Two panels show normal stress, from 0 to 1.2 GPa, against the opening of a boundary in picometres.

Panel (a) covers openings from 0 to 4 pm. A thick yellow line, the opening stress, starts at 1.03 GPa on the left axis and sinks only slightly across the panel. Two straight lines rise from the origin: a steep, solid dark blue one for stiffness $C=200$ GPa and a dashed light blue one, half as steep, for $C=100$ GPa. Black dots mark where each meets the yellow line. The solid line gets there at about 1.8 pm, the dashed one at about 3.5 pm. Pale shading fills the triangle bounded by the left axis, the yellow line and the solid blue line.

Panel (b) extends the openings to 250 pm. The solid blue line now looks almost vertical, hugging zero opening. The yellow curve falls steeply, then flattens: about 0.42 GPa at 50 pm, 0.19 at 100, 0.09 at 150, 0.05 at 200 and 0.03 at 250.

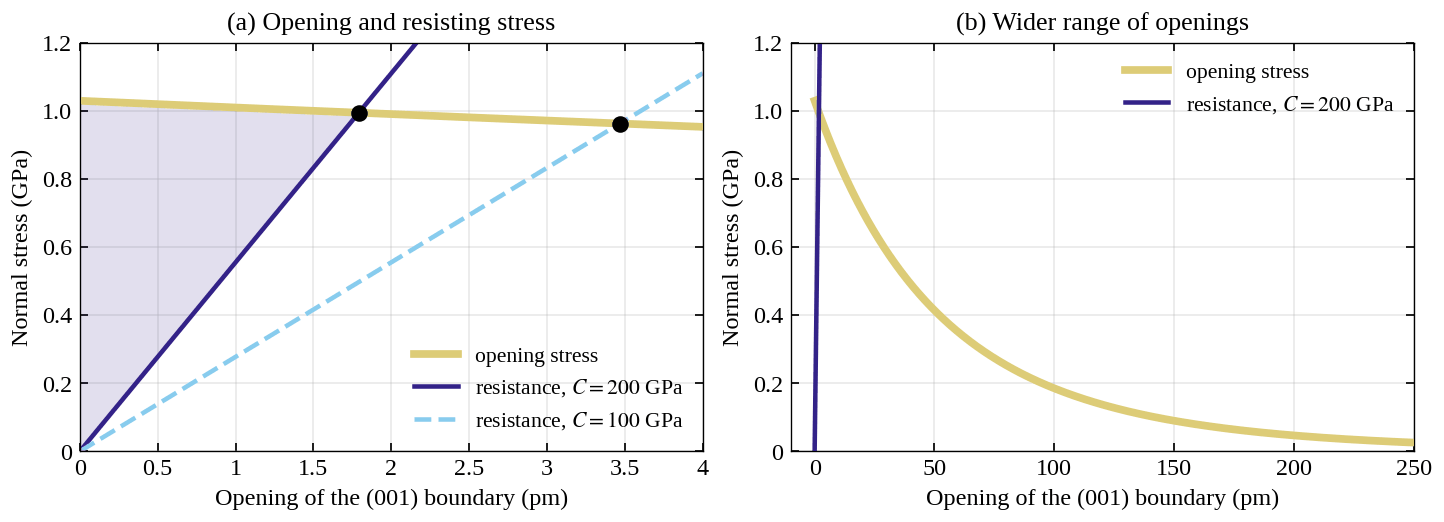

The boundary is an antiphase boundary in a model ordered alloy A₃B: half the crystal has slipped along a cube plane, so some atoms face the wrong kind of second neighbour. In this pair-energy model, the excess energy is assumed to fall as the inverse sixth power of their distance. Moving the halves apart therefore lowers it, which produces the opening stress. The thin layer being stretched between the halves, one second-neighbour bond thick, resists like a spring, and the dots mark the balance.

Neither panel plots energy, but areas supply it. Stress times opening is energy per area, and conveniently

$$1\ \text{GPa}\times1\ \text{pm}=1\ \text{mJ/m}^2.$$

The shaded triangle is the opening work left after paying the spring, so it is the energy gained by relaxing:

$$\tfrac12\times1.03\times1.8\approx0.93\ \text{mJ/m}^2.$$

The whole area under the yellow curve is the energy of the unrelaxed boundary, because the excess vanishes at infinite separation. Joining the six values in panel (b) by straight segments gives

$$50\left(\frac{1.03+0.03}{2}+0.42+0.19+0.09+0.05\right)\approx64\ \text{mJ/m}^2.$$

The segments lie above the curved line, while the tail beyond 250 pm is missing; the model's exact value is 61.8 mJ/m². Opening thus recovers only about 1.5% of the boundary energy. The push is strong, but the stretched layer stops it after a tiny distance.

Now take the dashed line's dot as the tip of a new triangle with the same left side. Its tip lies almost twice as far from that side, so its area is almost twice as large, about 1.8 mJ/m². Halving the stiffness nearly doubles the gain, yet leaves it a small share of the total. The stiffnesses and the decay law are trial choices, and only a uniform opening is counted; A and B atoms shifting relative to each other could release more.